# Equal ranges in the Sullivan model: comments in the margin

**The statement under comment.** A fluid fills $z>0$ in front of an impenetrable planar wall. Its hard-core part has chemical potential $\mu_h(\rho)$, increasing in $\rho$, and pressure $p_h$, with $dp_h=\rho\,d\mu_h$ at fixed temperature. Molecules attract through $-\alpha\lambda^2e^{-\lambda r}/(4\pi r)$, treated in mean field. The wall adds $-\varepsilon_w e^{-\lambda z}$. For vapour and liquid densities $\rho_v,\rho_l$ at coexistence, the liquid wets completely if $2\varepsilon_w>\alpha\rho_l$, the vapour dries the wall if $2\varepsilon_w<\alpha\rho_v$, and wetting is partial between. The assumption examined is that both exponentials contain the same $\lambda$.

**"The profile equation follows."** Give the wall its own decay constant $\kappa$. Integrated over a plane, the attraction becomes $-(\alpha\lambda/2)e^{-\lambda|z|}$. With $\psi=\mu_h(\rho)-\mu$, minimising the grand potential gives

$$\psi(z)=\varepsilon_w e^{-\kappa z}+\frac{\alpha\lambda}{2}\int_0^\infty e^{-\lambda|z-z'|}\rho(z')\,dz'.$$

Two differentiations, and one evaluated at the wall, give

$$\psi''=\lambda^2(\psi-\alpha\rho)+(\kappa^2-\lambda^2)\varepsilon_w e^{-\kappa z},\qquad \psi'(0)=\lambda\psi(0)-(\lambda+\kappa)\varepsilon_w .$$

Here the assumption enters: $\kappa=\lambda$ removes the term that depends explicitly on $z$.

**"There is a first integral."** Set $\kappa=\lambda$, multiply by $\psi'$ and integrate from the bulk, whose pressure is $p$:

$$\psi'^2=\lambda^2R^2,\qquad R^2=\psi^2-2\alpha(p_h-p),\quad R\ge0 .$$

**"Hence the criteria."** At coexistence $R$ vanishes at $\psi=\alpha\rho_v$ and $\psi=\alpha\rho_l$. A profile that falls from the wall to bulk vapour has $\psi'=-\lambda R$, so the wall condition reads $2\varepsilon_w=\psi_0+R(\psi_0)$, with $\psi_0=\psi(0)$. The missing step is that the right side is monotonic. From $RR'=\psi-\alpha\rho$ and the algebraic identity

$$(\psi-\alpha\rho)^2-R^2=-2\alpha\left(\rho\psi-p_h-\tfrac12\alpha\rho^2+p\right)$$

it follows that $|R'|<1$ between the phases, because the bracket is the excess grand potential density of a uniform fluid, positive there. So $2\varepsilon_w$ rises steadily from $\alpha\rho_v$ to $\alpha\rho_l$ as $\psi_0$ does. At the upper end the film thickness diverges continuously. Beyond it no finite film ends in saturated vapour. For bulk liquid, $2\varepsilon_w=\psi_0-R(\psi_0)$ gives the drying limit in the same way.

**"The film grows logarithmically."** Near the liquid value put $\psi=\alpha\rho_l+u$ and define

$$s=\frac{\alpha}{\mu_h'(\rho_l)},\qquad m=\lambda\sqrt{1-s},\qquad 0<s<1 .$$

The bounds on $s$ hold for a stable liquid. Within a thick film, $u=Ae^{-mz}-De^{mz}$. The second term is the tail of the liquid–vapour interface at distance $l$, so $D=Ce^{-ml}$ with $C>0$. Let $\mu$ lie a small amount $h>0$ below saturation. To first order in $h$ the liquid's pressure is then lower than the vapour's by $(\rho_l-\rho_v)h$, and the first integral becomes

$$\frac{2m^2}{\lambda^2}\,A\,C\,e^{-ml}=\alpha(\rho_l-\rho_v)h .$$

A film with $l\propto\ln(1/h)$ therefore needs $A>0$. Near the threshold the wall condition gives $A=\lambda(2\varepsilon_w-\alpha\rho_l)/(\lambda+m)$ as $D\to0$, in agreement with the criterion.

**"What if the ranges differ?"** The first integral is lost, but the sign test survives for $\kappa>m$. The film now contains a further term $Be^{-\kappa z}$. Evaluate the balance at a fixed distance in front of the liquid–vapour interface: the terms from $B$ and the remaining work of the wall force are of order $e^{-\kappa l}$, while the $A$ term is of order $e^{-ml}$. For large $l$ the sign of $A$ decides. Inserting $u$ into the linearised equation and the wall condition, with $D\to0$, gives

$$B=\frac{(\kappa^2-\lambda^2)\varepsilon_w}{\kappa^2-m^2},\qquad (\lambda+m)A=\frac{(\lambda+\kappa)\,s\lambda^2\varepsilon_w}{\kappa^2-m^2}-\lambda\alpha\rho_l .$$

Write $\kappa=\lambda(1+\delta)$. Setting $A=0$ yields

$$\frac{2\varepsilon_w}{\alpha\rho_l}=\frac{2\delta}{s}+\frac{2}{2+\delta}=1+\delta\left(\frac2s-\frac12\right)+O(\delta^2).$$

At this threshold $u$ is itself of order $\delta$, so the terms dropped in linearising affect the threshold at order $\delta^2$. The correction linear in $\delta$ is thus complete. Since $s<1$, its coefficient exceeds $3/2$: a wall force of shorter range than the fluid's must be deeper, by a larger fraction than the mismatch in $\kappa$.

This condition decides whether films that thicken without limit exist as $h\to0$. It does not compare their grand potential with that of a thinner film.

**"And drying?"** Exchange the phases. A thick vapour film needs $A<0$, and the threshold has the same form with $\rho_v$ and $s_v=\alpha/\mu_h'(\rho_v)$.

**"How large is it?"** Take a lattice gas as an example. Its hard core has cell volume $b$ and filling $x=b\rho$:

$$\mu_h=kT\ln\frac{x}{1-x},\qquad p_h=-\frac{kT}{b}\ln(1-x),\qquad kT_c=\frac{\alpha}{4b}.$$

Coexistence is symmetric, $x_{l,v}=(1\pm M)/2$ with $M=\tanh(MT_c/T)$, and $s=(1-M^2)T_c/T$ in both phases. The relative shift is therefore the same for wetting and drying.

The assumed parameters are $T/T_c=$ 0.7, a fluid range $1/\lambda=$ 0.30 nm and a wall range $1/\kappa=$ 0.29 nm. They give:

| Quantity | Value |
|---|---|
| liquid filling $x_l$ | 0.914 |
| $s$ | 0.448 |
| mismatch $\delta$ | 3.45 % |
| coefficient $2/s-1/2$ | 3.97 |
| relative shift of either threshold | 13.7 % |
| threshold $\varepsilon_w/kT_c$ for thick liquid films, equal ranges | 1.83 |
| the same, corrected to first order | 2.08 |

The shift can also be read as one in temperature. Fix $\varepsilon_w$ at the equal-range threshold for $T/T_c=$ 0.7. With the unequal ranges, the first-order condition

$$\frac{2b\varepsilon_w}{\alpha}=x_l(T)\left[1+\delta\left(\frac{2}{s(T)}-\frac12\right)\right]$$

is met at $T/T_c=$ 0.820 instead. With a range mismatch of 3.45 %, the temperature at which this thick-film condition is met is higher by 17.1 %.

Equal and unequal ranges are compared here through the threshold $\varepsilon_w/kT_c$ for thick liquid films as a function of $T/T_c$, with $1/\lambda=$ 0.30 nm in both cases and $1/\kappa=$ 0.29 nm in the unequal one, which is corrected to first order. The threshold for unequal ranges lies higher throughout, by an amount that shrinks as the temperature rises. Since both curves fall, the horizontal line of fixed $\varepsilon_w$ meets the equal-range curve at $T/T_c=$ 0.7 and the other only at 0.820.

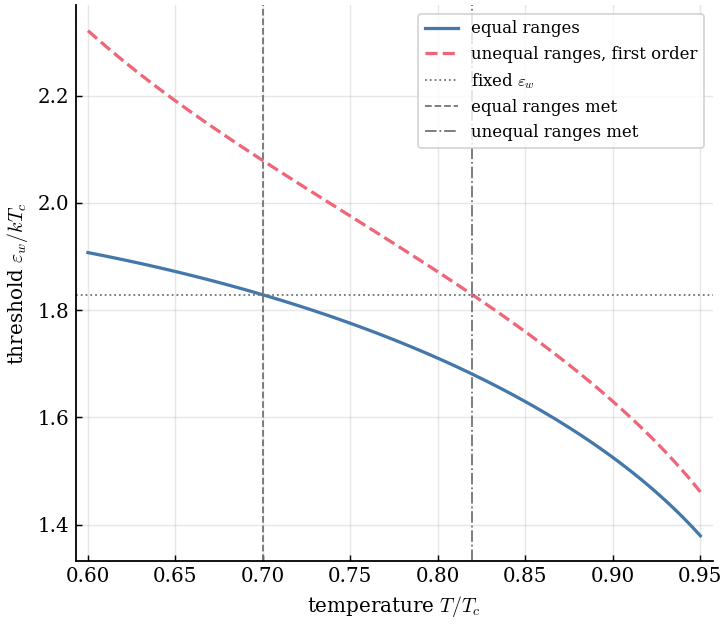

